\section*{Bound vibrational states of a metal dimer: finite Morse sum and Dawson function}

\subsection*{Problem}

A model metal dimer M$_2$ is present in the hot vapour of a deposition plasma. Its vibration is in thermal equilibrium at temperature $T$ and follows a Morse potential. The assumed parameters of the model are

\begin{itemize}
\item well depth, measured from the potential minimum: $D_e = 0.75$ eV;
\item harmonic vibrational quantum: $\omega_e = 20$ meV.
\end{itemize}

The temperatures are $1000$, $2000$, $3000$ and $5000$ K.

\textbf{Conventions.} The symbols $\omega_e$ and $\omega_e x_e$ denote energies. Vibrational energies are counted from the potential minimum, so the zero-point energy is included. Only bound vibrational states are summed; rotation, electronic degeneracy and dissociated atoms are left out. Heat capacities are per mole of bound dimers.

\begin{enumerate}
\item[(a)] How many bound vibrational levels does the dimer have?
\item[(b)] Derive a closed form for the semiclassical partition function $q$, evaluate it, and compare it with the sum over levels.
\item[(c)] Find the limits of $q$ at low and high temperature.
\item[(d)] Find the vibrational heat capacity $C$, locate a maximum of it, and give its high-temperature law.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Counting the levels}

The bound levels of a Morse oscillator are
\begin{equation}
E_v=\omega_e\left(v+\tfrac12\right)-\omega_e x_e\left(v+\tfrac12\right)^2,
\qquad
\omega_e x_e=\frac{\omega_e^2}{4D_e}.
\end{equation}
Define the dimensionless number
\begin{equation}
N=\frac{\omega_e}{2\omega_e x_e}=\frac{2D_e}{\omega_e}.
\end{equation}
Completing the square gives
\begin{equation}
E_v=D_e\left[1-\left(1-\frac{v+\frac12}{N}\right)^2\right].
\end{equation}
The energy rises with $v$ as long as $v+\frac12<N$, and it reaches $D_e$ at $v+\frac12=N$. A bound level must lie below that point. Hence $v_{\max}$ is the largest integer below $N-\frac12$. This is $\lfloor N-\frac12\rfloor$, unless $N-\frac12$ is itself an integer; then it is one less.

For the model dimer,
\begin{equation}
\omega_e x_e=\frac{(20\ \mathrm{meV})^2}{4\times 750\ \mathrm{meV}}=0.133\ \mathrm{meV},
\qquad
N=\frac{2\times 750\ \mathrm{meV}}{20\ \mathrm{meV}}=75.
\end{equation}
Since $N$ is an integer, $N-\frac12$ is not, and $v_{\max}=74$. Counting $v=0$, there are $75$ bound levels. The highest one lies $D_e/(4N^2)=0.0333$ meV below the dissociation limit.

\subsubsection*{(b) From the sum to the Dawson function}

The partition function over levels is
\begin{equation}
q_{\mathrm{sum}}=\sum_{v=0}^{v_{\max}}e^{-E_v/k_BT}.
\end{equation}
The semiclassical form treats $x=v+\frac12$ as continuous and integrates from $0$ to $N$. Set $y=1-x/N$, so that $dx=-N\,dy$, and define
\begin{equation}
z=s^2=\frac{D_e}{k_BT}.
\end{equation}
Then
\begin{equation}
q=N\int_0^1 e^{-z(1-y^2)}\,dy
 =N e^{-s^2}\int_0^1 e^{s^2y^2}\,dy .
\end{equation}
With $t=sy$, the last integral becomes the Dawson function,
\begin{equation}
F(s)=e^{-s^2}\int_0^s e^{t^2}\,dt,
\qquad
\boxed{\,q=N\,\frac{F(s)}{s}\,}.
\end{equation}

\textbf{Difference from the sum.} Let $g(x)=e^{-E(x)/k_BT}$, where $E(x)$ is the level energy as a function of $x$. For integer $N$, the sum is the midpoint rule for the integral, with cells of unit width. The Euler--Maclaurin formula gives
\begin{equation}
q_{\mathrm{sum}}-q\approx-\frac{1}{24}\left[g'(N)-g'(0)\right]
=-\frac{\omega_e}{24\,k_BT}.
\end{equation}
The upper end contributes nothing because $E'(N)=0$. At the lower end, $g'(0)=-\omega_e/k_BT$.

\textbf{Numbers at $1000$ K.} With $k_B=0.08617$ meV/K,
\begin{equation}
k_BT=86.2\ \mathrm{meV},\qquad
s=\sqrt{\frac{750\ \mathrm{meV}}{86.2\ \mathrm{meV}}}=2.95,\qquad
F(s)=0.182.
\end{equation}
Therefore
\begin{equation}
q=75\times\frac{0.182}{2.95}=4.62.
\end{equation}
The level sum is $4.613$ and the closed form, with one more figure, is $4.622$. They differ by $0.21$\%. The same steps at the other temperatures give:

\begin{center}
\begin{tabular}{rrrrr}
$T$ (K) & $s$ & $F(s)$ & $q=NF(s)/s$ & $q_{\mathrm{sum}}$\\ \hline
$1000$ & $2.95$ & $0.182$ & $4.622$ & $4.613$\\
$2000$ & $2.09$ & $0.284$ & $10.23$ & $10.22$\\
$3000$ & $1.70$ & $0.372$ & $16.37$ & $16.36$\\
$5000$ & $1.32$ & $0.478$ & $27.19$ & $27.19$
\end{tabular}
\end{center}

\subsubsection*{(c) The two limits of $q$}

\textbf{Low temperature.} Here $k_BT\ll D_e$, while $k_BT\gg\omega_e$ keeps the integral a valid replacement for the sum. Put $w=1-y$ in the integral. Its exponent becomes $-2zw+zw^2$, and for large $z$ the small values of $w$ dominate. Expanding the second part of the exponential and extending the upper limit to infinity gives
\begin{equation}
\frac{q}{N}\approx\int_0^\infty e^{-2zw}\left(1+zw^2\right)dw
=\frac{1}{2z}+\frac{1}{4z^2}.
\end{equation}
Since $N/(2D_e)=1/\omega_e$,
\begin{equation}
q\approx\frac{k_BT}{\omega_e}\left(1+\frac{k_BT}{2D_e}\right).
\end{equation}
The first factor is the classical harmonic result. The bracket adds the first effect of anharmonicity. At $1000$ K,
\begin{equation}
q\approx\frac{86.2\ \mathrm{meV}}{20\ \mathrm{meV}}
\left(1+\frac{86.2\ \mathrm{meV}}{2\times 750\ \mathrm{meV}}\right)=4.56,
\end{equation}
which is $1.4$\% below the closed form.

\textbf{High temperature.} For $k_BT\gg D_e$, expand the exponential in powers of $z$:
\begin{equation}
\frac{q}{N}=1-\frac{2}{3}z+\frac{4}{15}z^2+\cdots .
\end{equation}
Thus $q\to N$: all bound levels become equally populated. The level sum tends instead to the integer number of bound levels. By the counting rule in part (a), that integer differs from $N$ by at most $\frac12$; for this model the two are equal.

\subsubsection*{(d) Heat capacity and its maximum}

Write $G(z)=F(s)/s=q/N$. Differentiating the definition of $F$ gives $F'(s)=1-2sF(s)$. With $d/dz=(1/2s)\,d/ds$,
\begin{equation}
\frac{dG}{dz}=\frac{1}{2z}-G\left(1+\frac{1}{2z}\right).
\end{equation}
The mean vibrational energy, as a fraction of the well depth, is
\begin{equation}
\eta=\frac{\langle E\rangle}{D_e}=-\frac{1}{G}\frac{dG}{dz}
=1+\frac{1}{2s^2}-\frac{1}{2sF(s)} .
\end{equation}
Differentiate $\eta$ once more, using $G'/G=-\eta$ and $1/(2zG)=1-\eta+1/(2z)$:
\begin{equation}
\frac{d\eta}{dz}=-\eta(1-\eta)+\frac{1}{z}\left(1-\frac{3\eta}{2}\right).
\end{equation}
The molar energy is $N_AD_e\eta$, and $dz/dT=-z/T$. With $R=N_Ak_B$,
\begin{equation}
\boxed{\,\frac{C}{R}=-z^2\frac{d\eta}{dz}
=z^2\eta(1-\eta)-z\left(1-\frac{3\eta}{2}\right)}.
\end{equation}

At $1000$ K, $z=8.70$ and $\eta=0.125$. The heat capacity is
\begin{equation}
C=1.23\,R=1.23\times 8.314\ \mathrm{J\,mol^{-1}K^{-1}}
=10.3\ \mathrm{J\,mol^{-1}K^{-1}}.
\end{equation}
As a check, the energy fluctuation computed directly from the discrete levels,
\begin{equation}
\frac{C_{\mathrm{sum}}}{R}=\frac{\langle E^2\rangle-\langle E\rangle^2}{(k_BT)^2},
\end{equation}
gives $10.2$ J\,mol$^{-1}$K$^{-1}$ at this temperature. The closed form gives, at all four temperatures:

\begin{center}
\begin{tabular}{rrrr}
$T$ (K) & $\langle E\rangle=\eta D_e$ (eV) & $C/R$ & $C$ (J\,mol$^{-1}$K$^{-1}$)\\ \hline
$1000$ & $0.0940$ & $1.23$ & $10.3$\\
$2000$ & $0.204$ & $1.18$ & $9.80$\\
$3000$ & $0.287$ & $0.752$ & $6.25$\\
$5000$ & $0.371$ & $0.309$ & $2.57$
\end{tabular}
\end{center}

\textbf{Why there is a maximum.} The low-temperature expansion of part (c) gives $\ln G\approx-\ln(2z)+1/(2z)$. Since $C/R=z^2\,d^2\ln G/dz^2$,
\begin{equation}
\frac{C}{R}\approx1+\frac{k_BT}{D_e}
\qquad(\omega_e\ll k_BT\ll D_e).
\end{equation}
The semiclassical heat capacity therefore starts at $R$ and first rises with temperature. For the opposite limit, take the logarithm of the high-temperature series:
\begin{equation}
\ln G=-\frac{2}{3}z+\frac{2}{45}z^2+\cdots .
\end{equation}
Two derivatives give
\begin{equation}
\boxed{\,C\approx\frac{4}{45}\,R\left(\frac{D_e}{k_BT}\right)^2
\qquad(k_BT\gg D_e)}.
\end{equation}
A continuous curve that rises from $R$ and finally falls to zero has a maximum in between. Numerical maximisation of the boxed expression for $C/R$ finds one at
\begin{equation}
\frac{D_e}{k_BT}=6.13,\qquad
T=\frac{750\ \mathrm{meV}}{6.13\times 0.08617\ \mathrm{meV/K}}=1420\ \mathrm{K},
\end{equation}
where $C=1.32\,R=11.0$ J\,mol$^{-1}$K$^{-1}$.

The heat capacity $C/R$ is plotted against temperature for $D_e=0.75$ eV and $\omega_e=20$ meV, once from the closed form and once from the energy fluctuation over the discrete levels. The two curves nearly coincide around the maximum and in the fall beyond it. Towards low temperature they separate: the closed form tends to $R$, while the result for the discrete levels drops well below it.

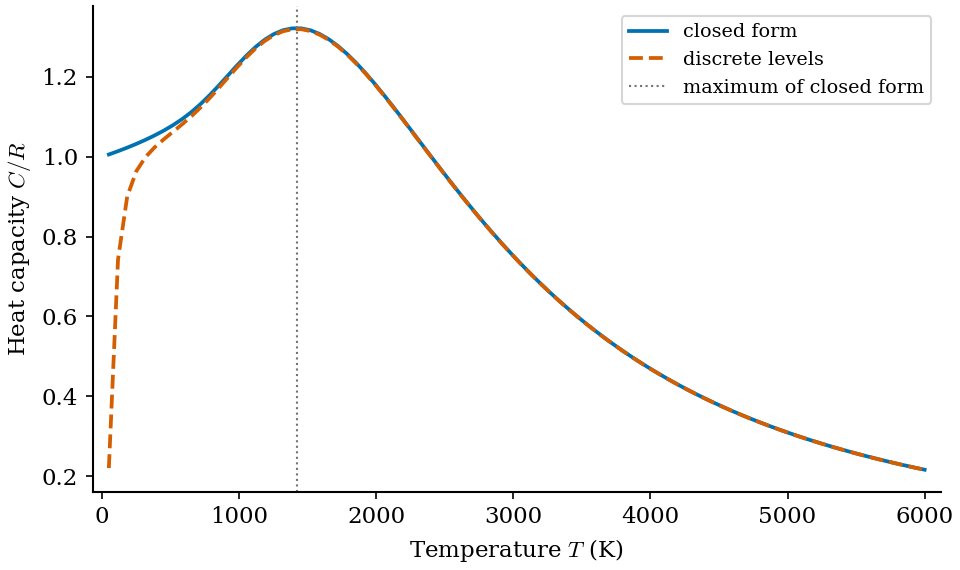

\textbf{Using the high-temperature law.} At $5000$ K, $D_e/k_BT=1.74$, so the condition $k_BT\gg D_e$ is not met. The leading law gives
\begin{equation}
C\approx\frac{4}{45}\times 8.314\ \mathrm{J\,mol^{-1}K^{-1}}\times(1.74)^2
=2.24\ \mathrm{J\,mol^{-1}K^{-1}},
\end{equation}
or $87$\% of the closed-form value. The full expression is therefore the one to use for this model at the temperatures of the problem.

\subsubsection*{Result}

The model dimer has $75$ bound vibrational levels. Its semiclassical partition function is $q=NF(s)/s$ with $s=\sqrt{D_e/k_BT}$, and it grows from $4.62$ at $1000$ K to $27.2$ at $5000$ K. Over the same interval the heat capacity passes through a maximum near $1420$ K and falls to $2.57$ J\,mol$^{-1}$K$^{-1}$.